## Step height and range extension of a porous implanted layer

A layer that turns porous while keeping its atoms must become thicker, and an ion must travel farther through it to meet the same number of atoms. Both effects follow from one quantity, the thickness of solid matter measured along the depth.

### Premises and conventions

1. **Geometry.** A layer of original thickness $t_0$ lies on a dense substrate of the same material. The substrate fixes the lateral area $A$ and its interface with the layer stays in place, so the layer can expand only along the surface normal. The free surface remains plane.
2. **Conservation.** No atom of the layer is lost. The solid between the pores keeps the original atomic density $N_0$. The volume of the implanted ions is left out at first and is added in a later step.
3. **Porosity.** $P$ is the void volume divided by the total volume of the *expanded* layer, with $0\le P<1$. It is uniform through the layer.
4. **Ion transport.** Slowing down and scattering in the solid do not depend on crystal direction. They are the same in the pore walls, the original layer and the substrate. In a void an ion moves in a straight line at constant energy. The energy and angle of incidence are the same for the dense and the porous target.
5. **Fine pores.** The mean void length along an ion path tends to zero compared with the path itself, at fixed $P$.
6. **Depth.** The depth of an ion is counted inwards from the surface that exists at the time. The mean range is the mean depth of stopped ions. Trajectories that touch the surface or the interface without crossing it have probability zero.

The symbol $x$ denotes the depth at which an ion stops in the dense target, and $z$ the corresponding depth in the porous target.

### Thickness and step height

Before pores form, the layer contains $N_0At_0$ atoms. After expansion to thickness $t$, the solid fills the fraction $1-P$ of the volume $At$, so the number of atoms is $N_0(1-P)At$. By conservation,

$$
N_0At_0=N_0(1-P)At .
$$

Division by $N_0A(1-P)$ gives

$$
t=\frac{t_0}{1-P}. \tag{1}
$$

The lower interface is fixed, so the surface rises by the whole increase in thickness:

$$
h=t-t_0=\frac{t_0-(1-P)t_0}{1-P}=\frac{P\,t_0}{1-P}. \tag{2}
$$

Equations (1) and (2) together give $h=Pt$. The step is therefore the void volume per unit area. The porosity follows from the step and either thickness:

$$
P=\frac{h}{t}=\frac{h}{t_0+h}. \tag{3}
$$

The reference thickness matters: $h/t_0$ equals $P/(1-P)$, which is the void volume per volume of solid and not the porosity.

### Path length through solid and voids

The next step shows how premise 5 turns a mixture of solid and voids into a uniformly diluted medium. Let an ion start in solid at the surface. Along its path, voids are met at random at the rate $1/a$ per unit length of solid traversed. Their lengths are independent and exponentially distributed with mean $b$. Thus $a$ is the mean solid stretch and $b$ the mean void stretch.

In a statistically homogeneous medium the void fraction along a line equals the void fraction by volume. Hence

$$
P=\frac{b}{a+b},\qquad \frac{b}{a}=\frac{P}{1-P}. \tag{4}
$$

While the ion traverses a solid length $s$, the number $n$ of voids has a Poisson distribution with mean $s/a$. Let $V$ be their total length. Its mean is the mean number times the mean length,

$$
\langle V\rangle=\frac{s}{a}\,b=\frac{P}{1-P}\,s . \tag{5}
$$

For the variance, the mean square of one exponential void length is $2b^2$. For a fixed $n$, the $n$ squares and the $n(n-1)$ cross products give

$$
\langle V^2\rangle_n=2nb^2+n(n-1)b^2=n(n+1)b^2 .
$$

The Poisson distribution has $\langle n^2\rangle=\langle n\rangle^2+\langle n\rangle$. Averaging over $n$ and subtracting $\langle V\rangle^2=\langle n\rangle^2b^2$ leaves

$$
\operatorname{var}V=2\langle n\rangle b^2=\frac{2sb^2}{a}=\frac{2P}{1-P}\,bs . \tag{6}
$$

The full path is $L=s+V$. From (5) and (6),

$$
\langle L\rangle=\frac{s}{1-P},\qquad
\frac{\operatorname{var}L}{\langle L\rangle^2}=2P(1-P)\frac{b}{s}. \tag{7}
$$

The mean path is stretched by $1/(1-P)$ whatever the size of the voids. Their size enters the fluctuation, which vanishes as $b/s\to0$.

### From path length to depth

Collisions bend the path. Divide it into segments between deflections, with solid lengths $\ell_i$ and direction cosines $\mu_i$ relative to the inward normal. A void changes neither the energy nor the direction. The statistics of the sequence $(\ell_i,\mu_i)$ are therefore those of the dense target, and the two targets can be compared for one and the same sequence.

Consider first a passage that remains inside the layer. After $k$ segments the depth gained is

$$
x_k=\sum_{i=1}^{k}\mu_i\ell_i
\quad\text{(dense)},\qquad
z_k=\sum_{i=1}^{k}\mu_i(\ell_i+V_i)
\quad\text{(porous)},
$$

where $V_i$ is the void length met in segment $i$. Equation (5), applied to each segment, gives

$$
\langle z_k\rangle=\frac{x_k}{1-P}.
$$

The deviation $z_k-x_k/(1-P)$ is a sum of independent terms with zero mean. Since $\mu_i^2\le1$, equation (6) bounds its variance by $2Pbs/(1-P)$, where $s$ is the total solid length of the passage. Kolmogorov's inequality for sums of independent terms with zero mean and finite variance then gives, for any length $\varepsilon>0$,

$$
\Pr\!\left(\max_k\left|z_k-\frac{x_k}{1-P}\right|\ge\varepsilon\right)
\le\frac{2P}{1-P}\,\frac{bs}{\varepsilon^2}. \tag{8}
$$

The right-hand side tends to zero with $b$. In the fine-pore limit the depth along the *whole* passage, and not just its end point, is thus a stretched copy of the depth in the dense target.

In terms of the solid length $s$ traversed, the porous depth changes at the rate $\mu/(1-P)$ inside the layer and at the rate $\mu$ in the substrate. The dense depth changes at the rate $\mu$ in both. Both depths start at zero. These rates and this starting value are satisfied by

$$
z=g(x)=
\begin{cases}
\dfrac{x}{1-P}, & 0\le x\le t_0,\\
x+h, & x>t_0 .
\end{cases} \tag{9}
$$

The two branches meet at $x=t_0$, because $t_0+h=t_0/(1-P)$. The function $g$ is increasing and $g(0)=0$. An ion therefore crosses the surface or the interface of the porous target when its counterpart does so in the dense target. This covers ions that cross the interface several times and ions that are scattered back out of the surface.

### Mean range

Let $f(x)$ be the distribution of stopping depths in the dense target, normalised over the ions that remain in it. By (9), an ion stops inside the porous layer if and only if its counterpart stops at $x\le t_0$. The same ions are counted in both cases, and the depth of each is multiplied by the same factor. With the mean over these ions in the dense target

$$
R_L=\frac{\int_0^{t_0}x f(x)\,dx}{\int_0^{t_0}f(x)\,dx},
$$

the mean range within the porous layer is

$$
R_L'=\frac{R_L}{1-P}. \tag{10}
$$

The standard deviation of these depths is multiplied by the same factor, since every deviation from the mean is.

Some ions may stop in the substrate. The mean depth of all retained ions, $R=\int_0^\infty xf\,dx$ in the dense target, becomes $R'=\int_0^\infty g(x)f(x)\,dx$. For $x>t_0$, equation (9) can be rewritten as

$$
x+h=\frac{x}{1-P}-\frac{P}{1-P}(x-t_0),
$$

because $h=Pt_0/(1-P)$. It follows that

$$
R'=\frac{R}{1-P}-\frac{P}{1-P}\int_{t_0}^{\infty}(x-t_0)f(x)\,dx . \tag{11}
$$

The integral is not negative. The mean over all ions is thus extended by at most the factor $1/(1-P)$, and by exactly this factor if all of them stop in the layer.

### Range extension compared with the step

For the ions that stop in the layer, (10) and (2) give

$$
R_L'-R_L=\frac{P}{1-P}R_L=\frac{R_L}{t_0}\,h . \tag{12}
$$

The extension of the range is the fraction $R_L/t_0$ of the step height. The remainder of the step comes from the expansion of the material below the mean stopping depth.

The position relative to the *original* surface plane is a different quantity. Counted inwards from that plane, an ion in the layer lies at

$$
y=z-h=\frac{x-Pt_0}{1-P}. \tag{13}
$$

An ion with $x<Pt_0$ has negative $y$: it lies above the original surface, although it lies deeper below the present surface than in the dense target.

### Porosity that grows during the implant

Let the porosity be $P_1$ when an ion arrives and $P$ at the end, uniform through the same original layer at both times. Assume that the stopped ion moves with the surrounding solid and that atoms do not change their order in depth.

By (9), an ion that stops in the layer comes to rest at $x/(1-P_1)$. The solid above it has the thickness

$$
(1-P_1)\frac{x}{1-P_1}=x .
$$

This solid thickness is conserved during further expansion. At the final porosity it occupies the depth $x/(1-P)$, and $P_1$ has dropped out. An ion in the substrate ends at $x+h$, because the whole layer above it expands to its final thickness. Equations (9) to (13) therefore hold for the final profile whether the pores formed before, during or after the arrival of the ions.

### Volume of the implanted atoms

Let a dose $\Phi$ of ions per unit area be retained in the layer, and let each added atom occupy the volume $1/N_0$ in the solid. The solid thickness then grows from $t_0$ to $t_0+\Phi/N_0$. The argument that led to (1) and (2) now gives

$$
h_\Phi=\frac{t_0+\Phi/N_0}{1-P}-t_0
=\frac{Pt_0+\Phi/N_0}{1-P}. \tag{14}
$$

The relative change of the step is

$$
\frac{h_\Phi-h}{h}=\frac{\Phi}{N_0Pt_0}. \tag{15}
$$

### Numerical illustration: gallium antimonide implanted with Ga ions

The following is a model of a GaSb layer, and all its parameters are assumed: original thickness $t_0=$ 1000 nm, final porosity $P=$ 0.6, atomic density $N_0=$ 4 × 10²² cm$^{-3}$, retained Ga dose $\Phi=$ 10¹⁶ cm$^{-2}$, and mean void length $b=$ 10 nm. The stopping depths in dense GaSb are assumed to follow

$$
f(x)=\frac{x^3}{6\lambda^4}\,e^{-x/\lambda},
$$

with $\lambda=$ 100 nm. This distribution has the mean $R=4\lambda$.

**Thickness and step.** The expansion factor $1/(1-P)$ is 2.50. Equations (1) and (2) give $t=$ 2500 nm and $h=$ 1500 nm. By (15), the volume of the implanted Ga raises the step by the fraction 0.0042, which is less than one hundredth.

**Ions stopped beyond the layer.** With $U=t_0/\lambda$, integration of $f$ gives the fraction of ions that stop in the substrate,

$$
e^{-U}\left(1+U+\frac{U^2}{2}+\frac{U^3}{6}\right),
$$

which is 0.0103. The integral in (11) becomes

$$
\int_{t_0}^{\infty}(x-t_0)f(x)\,dx
=\lambda e^{-U}\left(4+3U+U^2+\frac{U^3}{6}\right),
$$

which is 1.37 nm.

**Ranges.** Equations (10) and (11) give the following means in the fine-pore limit.

| Ions included | Mean depth, dense (nm) | Mean depth, porous (nm) |
|---|---:|---:|
| Stopped in the layer | 392.4 | 980.9 |
| All retained ions | 400.0 | 998.0 |

For the ions in the layer the range grows by 589 nm, which is less than the step, as (12) requires. Since $R_L<Pt_0$ here, equation (13) places their mean position 519 nm above the original surface plane.

The step height $h$ and the mean range $R_L'$ of the ions stopped in the layer are plotted against the final porosity $P$, with $t_0=$ 1000 nm and $\lambda=$ 100 nm held fixed. Both grow with porosity, but the step starts from zero and rises faster, so the curves cross at $P=R_L/t_0=$ 0.392. At lower porosity the mean position of these ions lies below the original surface plane, and at higher porosity it lies above.

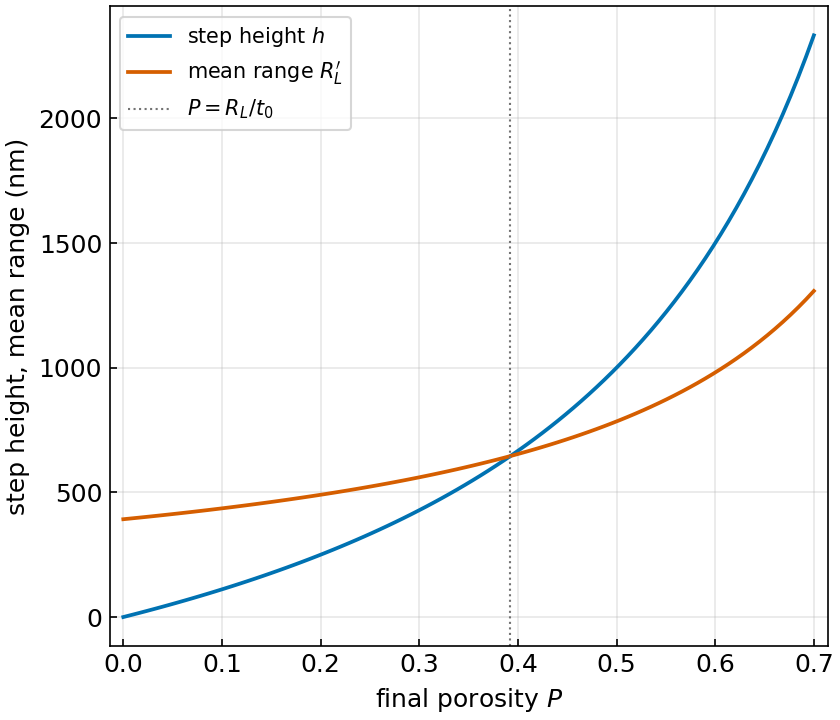

**Effect of the void length.** For a solid path of length $R$, equation (7) gives a relative standard deviation of the path length of 0.11 at the assumed $b$. This is the spread between individual paths that the fine-pore limit sets to zero; the mean path in (7) does not depend on it.